# Field enhancement at a rounded floating-gate corner

A floating gate and the electrode facing it are separated by oxide of thickness $d$. Where the gate surface is flat, a voltage $V$ across the oxide produces the field $V/d$. Where the gate bends around a convex corner of radius $a$, the same voltage produces a larger field at the gate surface. This guide derives the factor for two shapes: a rounded edge, modelled by coaxial cylinders, and a rounded tip, modelled by concentric spheres.

At each **Predict** line, cover the text below it and write down your answer before reading on.

## 1. Premises and conventions

1. Both electrodes are equipotentials. The inner one, the gate corner, has radius $a$. The outer one has the same axis or centre and radius $b=a+d$.
2. The oxide has uniform permittivity and contains no charge.
3. For cylinders, the potential does not vary along the axis.
4. The potential $\Phi$ is measured from the inner electrode, so $\Phi(a)=0$ and $\Phi(b)=V$ with $V>0$. The inner electrode is then the negative one, and an electron in the oxide is pushed outward.
5. The symbol $E$ denotes the magnitude of the field. The distance from the axis or centre is $\rho$.

Two dimensionless quantities shorten the algebra:

$$x=\frac{d}{a},\qquad t=\frac{\rho-a}{d}.$$

The first compares oxide thickness with corner radius. The second is the depth into the oxide as a fraction of its thickness, running from 0 at the gate to 1 at the facing electrode.

The quantity sought is the **enhancement factor**

$$\beta=\frac{E(a)}{V/d}.$$

## 2. From three dimensions to one

**Predict.** On which coordinates does $\Phi$ depend?

It depends on $\rho$ alone. The argument has two parts. First, a function of $\rho$ can satisfy Laplace's equation and both electrode conditions; the next sections construct it. Second, the uniqueness theorem for Laplace's equation with prescribed electrode potentials says that no other solution exists. For the cylinders the theorem is applied to the ring-shaped cross-section, which premise 3 permits.

For a potential that depends on $\rho$ alone, Laplace's equation reads

$$\frac{1}{\rho^{n}}\frac{d}{d\rho}\left(\rho^{n}\frac{d\Phi}{d\rho}\right)=0,$$

with $n=1$ for cylinders and $n=2$ for spheres. Setting $n=0$ gives the flat film, so one calculation covers three shapes.

**Predict.** What does this equation say about the product $\rho^{n}E$?

The product is constant. Since $E=d\Phi/d\rho$ for the chosen sign of $V$, one integration gives $\rho^nE(\rho)=a^nE(a)$, or

$$E(\rho)=E(a)\left(\frac{a}{\rho}\right)^{n}.$$

This is Gauss's law in another form. The area crossed by the field lines grows as $\rho^n$. With no charge in the oxide the flux stays the same, so the field falls as $\rho^{-n}$.

## 3. The voltage fixes the surface field

The constant $E(a)$ is still unknown, and one condition is unused: the potential difference between the electrodes is $V$.

**Predict.** Before calculating, decide whether $E(a)$ is above or below $V/d$ when $n\ge1$.

The voltage is the integral of the field across the oxide:

$$V=\int_a^{a+d}E(\rho)\,d\rho .$$

Dividing by $d$ shows that the average of $E$ over the thickness is $V/d$, whatever the shape. For $n\ge1$ the field decreases outward. A decreasing function starts above its average and ends below it. Therefore

$$E(a)>\frac{V}{d}>E(b).$$

The curved corner redistributes the field: the excess at the gate is paid for by a deficit at the facing electrode.

To obtain the size of the excess, insert the power law into the voltage integral:

$$V=E(a)\int_a^{a+d}\left(\frac{a}{\rho}\right)^{n}d\rho .$$

Substitute $\rho=a+td$. Then $d\rho=d\,dt$ and $\rho/a=1+xt$, so

$$V=E(a)\,d\int_0^1\frac{dt}{(1+xt)^{n}} .$$

Solving for $E(a)$ and dividing by $V/d$ gives the general formula

$$\boxed{\;\beta_n=\left[\int_0^1\frac{dt}{(1+xt)^{n}}\right]^{-1}\;}$$

For $n=0$ the integral is 1 and $\beta_0=1$, as the flat film requires. The permittivity has dropped out: at a fixed voltage, a uniform oxide gives the same factor for every value of it.

## 4. The rounded edge: coaxial cylinders

**Predict.** Set $n=1$ and do the integral.

The antiderivative of $1/(1+xt)$ with respect to $t$ is $\ln(1+xt)/x$. The limits give

$$\int_0^1\frac{dt}{1+xt}=\frac{\ln(1+x)}{x}.$$

Its reciprocal is the enhancement factor of the edge:

$$\boxed{\;\beta_{\rm cyl}=\frac{x}{\ln(1+x)}=\frac{d/a}{\ln(1+d/a)}\;}$$

The potential follows by integrating $E(a)\,a/\rho$ from the inner electrode:

$$\Phi_{\rm cyl}(\rho)=V\,\frac{\ln(\rho/a)}{\ln(1+d/a)} .$$

Check it against the premises. At $\rho=a$ the logarithm in the numerator vanishes. At $\rho=a+d$ the two logarithms are equal and $\Phi=V$. The product $\rho\,d\Phi/d\rho$ is constant, so Laplace's equation holds. This is the solution that Section 2 promised, and uniqueness makes it the solution of the problem.

**Predict.** What is the field at the outer electrode, in units of $V/d$?

The field has fallen by the factor $a/b=1/(1+x)$, so

$$\frac{E(b)}{V/d}=\frac{x}{(1+x)\ln(1+x)} .$$

By Section 3 this number is below 1.

## 5. The rounded tip: concentric spheres

At a tip the gate surface bends in two directions. The field lines spread in both, and $n=2$.

**Predict.** Do the integral for $n=2$. Does a logarithm appear?

No logarithm appears, because the antiderivative of $(1+xt)^{-2}$ is $-1/[x(1+xt)]$. Hence

$$\int_0^1\frac{dt}{(1+xt)^2}=\frac1x\left(1-\frac1{1+x}\right)=\frac{1}{1+x},$$

and the factor of the tip is

$$\boxed{\;\beta_{\rm sph}=1+x=1+\frac{d}{a}\;}$$

The corresponding potential is

$$\Phi_{\rm sph}(\rho)=V\,\frac{1/a-1/\rho}{1/a-1/(a+d)} .$$

It vanishes at $\rho=a$ and equals $V$ at $\rho=a+d$. Its derivative is proportional to $1/\rho^2$, so $\rho^2\,d\Phi/d\rho$ is constant and Laplace's equation holds.

Multiplying the factor by $V/d$ gives the surface field in a form that is easy to read:

$$E(a)=V\left(\frac1d+\frac1a\right).$$

The first term is the field of the flat film. The second is the surface field of an isolated sphere at potential difference $V$ from infinity. At the outer electrode the field is smaller by $(a/b)^2=1/(1+x)^2$, which leaves $1/(1+x)$ in units of $V/d$.

## 6. What the two formulas imply

**Which shape has the larger factor?** Return to the integral for $\beta_n$. For $t>0$ the base $1+xt$ exceeds 1, so its inverse square is smaller than its inverse. The integral for the sphere is therefore smaller and its reciprocal larger:

$$1<\beta_{\rm cyl}<\beta_{\rm sph}.$$

The same integral shows that both factors grow with $x$. They rise when the oxide becomes thicker at a fixed radius, and when the corner becomes sharper at a fixed thickness.

**Predict.** A thicker oxide raises $\beta$. Does it also raise the surface field at fixed $V$?

It does not. For the sphere, $E(a)=V(1/d+1/a)$ falls as $d$ grows. For the cylinder, $E(a)=V/[a\ln(1+d/a)]$ falls too. The factor rises because the reference field $V/d$ falls by a larger proportion than the surface field.

**A gently rounded corner.** For small $x$,

$$\frac{\ln(1+x)}{x}=1-\frac{x}{2}+\frac{x^2}{3}-\dots$$

Taking the reciprocal to second order gives the coefficient $\tfrac14-\tfrac13=-\tfrac1{12}$ for $x^2$, so

$$\beta_{\rm cyl}=1+\frac{x}{2}-\frac{x^2}{12}+\dots$$

To first order the edge has half the excess of the tip. This matches the geometry: an edge bends in one direction, a tip in two.

**A bound for every $x$.** The function $1/y$ is strictly convex for $y>0$. Jensen's inequality then says that the average of $1/(1+xt)$ over $0\le t\le1$ exceeds the inverse of the average of $1+xt$, which is $1+x/2$. Taking reciprocals,

$$\beta_{\rm cyl}<1+\frac{x}{2}.$$

**Predict.** A design allows an enhancement of at most $\beta_{\max}>1$. Which corner radius suffices?

For the tip, $1+d/a\le\beta_{\max}$ gives

$$a\ge\frac{d}{\beta_{\max}-1}.$$

For the edge, the bound shows that half this radius suffices:

$$a\ge\frac{d}{2(\beta_{\max}-1)} .$$

## 7. From a closed cylinder to a corner

A right-angled edge covers a quarter of a cylinder, not a full one. The derivation carries over to a sector under one additional premise: the two radial faces that bound the sector carry no normal field. The potential $\Phi_{\rm cyl}(\rho)$ has no component of field across a radial face, so it meets that condition, and the uniqueness theorem holds with it. The same reasoning applies to an eighth of a sphere bounded by three perpendicular planes through its centre.

**Predict.** Suppose a flat film continues from each radial face. Can one keep the potential of the cylinder in the sector and that of the flat film beside it?

Compare the two on the shared face, at fractional depth $t$:

$$\Phi_{\rm cyl}=V\frac{\ln(1+xt)}{\ln(1+x)},\qquad \Phi_{\rm flat}=Vt .$$

They agree at $t=0$ and $t=1$. Between these points the first lies above the second, because the logarithm is strictly concave. The patched potential would jump across the face, so it does not solve the problem of a corner with flat flanks. The factor $\beta_{\rm cyl}$ therefore belongs to the closed cylinder or to the sector with field-free normals. Using it for a gate corner is a modelling step.

## 8. What tunnelling electrons respond to

Electrons leaving the gate cross a finite depth of oxide, over which the field falls. The surface factor $\beta$ thus does not by itself give the tunnelling exponent.

Add these premises. The barrier at the gate surface has height $\phi_B$ above the electron's energy, with $\phi_B<qV$, where $q$ is the elementary charge. The electron has a constant mass $m$ in the oxide, image forces are left out, and motion is radial. To leading semiclassical order the transmission is governed by $e^{-G}$ with

$$G=\frac{2}{\hbar}\int_a^{\rho_*}\sqrt{2m\,[\phi_B-q\Phi(\rho)]}\;d\rho,\qquad q\Phi(\rho_*)=\phi_B .$$

**Predict.** Which change of variable turns the square root into the same function for every shape?

Use the fraction of the barrier already overcome, $w=q\Phi/\phi_B$. It runs from 0 to 1, and $dw=(qE/\phi_B)\,d\rho$. Then

$$G=\frac{2\sqrt{2m}\,\phi_B^{3/2}}{\hbar q}\int_0^1\frac{\sqrt{1-w}}{E(w)}\,dw .$$

In a uniform field $E$ the integral is $2/(3E)$, which gives the Fowler–Nordheim exponent $4\sqrt{2m}\,\phi_B^{3/2}/(3\hbar qE)$. A curved corner has the same exponent as a flat film with the effective field

$$\frac1{E_{\rm eff}}=\frac32\int_0^1\frac{\sqrt{1-w}}{E(w)}\,dw .$$

Define $\eta=E_{\rm eff}/(V/d)$ and $\kappa=\phi_B/(qV)$. The potential at $w$ is $\Phi=\kappa wV$.

For the cylinder, $\ln(\rho/a)=\kappa w\ln(1+x)$, so $\rho/a=(1+x)^{\kappa w}$. The field is $E(a)\,a/\rho$, and

$$\frac{1}{\eta_{\rm cyl}}=\frac{1}{\beta_{\rm cyl}}\cdot\frac32\int_0^1\sqrt{1-w}\,(1+x)^{\kappa w}\,dw .$$

For the sphere, $a/\rho=1-\kappa wx/(1+x)$. The field is $E(a)(a/\rho)^2$, and

$$\frac{1}{\eta_{\rm sph}}=\frac{1}{\beta_{\rm sph}}\cdot\frac32\int_0^1\frac{\sqrt{1-w}}{[1-\kappa wx/(1+x)]^{2}}\,dw .$$

**Predict.** Where does $\eta$ lie relative to 1 and $\beta$?

It lies between them. Past the surface the field is below $E(a)$, so $E_{\rm eff}<E(a)$ and $\eta<\beta$. On the other side, a field that decreases outward makes $\Phi$ strictly concave, so $\Phi$ lies above the straight line $Vt$ inside the oxide. The barrier is then lower than in the flat film and ends at a smaller depth. Both changes reduce $G$, so $\eta>1$. Together,

$$1<\eta<\beta .$$

The corner's exponent equals the flat-film exponent divided by $\eta$. The mass has cancelled from this ratio.

## 9. Numerical illustration: a shallow-trench corner

Take a gate corner at the edge of a shallow trench, with radius $a=$ 20 nm under $d=$ 8 nm of oxide. The voltage across the oxide is 8 V, and the model barrier has an assumed height of 3 eV. The ratios that enter are

$$x=\frac{d}{a}=0.400,\qquad \kappa=\frac{\phi_B}{qV}=0.375.$$

**Predict.** Estimate both enhancement factors before looking at the table. The tip needs one addition, and the edge lies below $1+x/2=$ 1.20.

The flat film has the field $V/d=$ 1 V/nm. The formulas above give:

| Quantity | Edge (cylinder) | Tip (sphere) |
|---|---|---|
| Enhancement factor $\beta$ | 1.19 | 1.40 |
| Field at the gate surface, V/nm | 1.19 | 1.40 |
| Field at the facing electrode, V/nm | 0.849 | 0.714 |
| Effective tunnelling factor $\eta$ | 1.13 | 1.28 |
| Exponent relative to the flat film, $1/\eta$ | 0.885 | 0.782 |

The surface field thus exceeds that of the flat film by 18.9 % at the edge and by 40 % at the tip. The comparison of Section 7 can also be made in volts: halfway through the oxide, the cylindrical potential lies 0.335 V above that of the flat film. These results belong to the coaxial and concentric models with the stated voltage and assumed barrier.

The surface factor $\beta$ is compared with the effective tunnelling factor $\eta$ for the edge and the tip, plotted against the corner radius $a$ at fixed $d=$ 8 nm, $V=$ 8 V and $\phi_B=$ 3 eV. For each shape $\eta$ stays below $\beta$, and the gap between them widens as the corner becomes sharper. Towards large radii all four curves approach the flat-film value of 1.

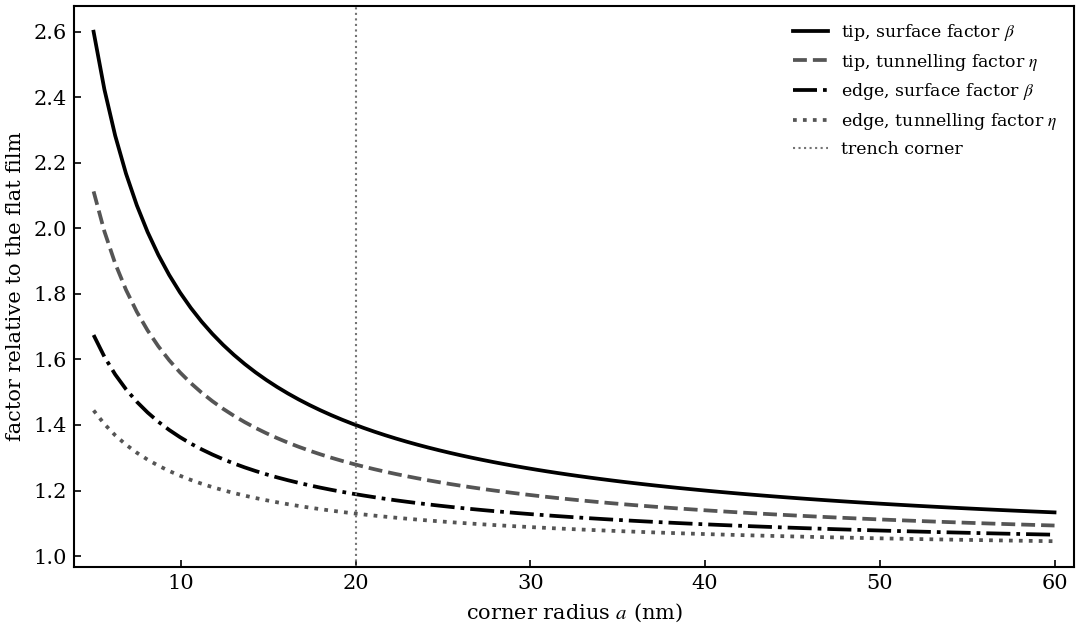

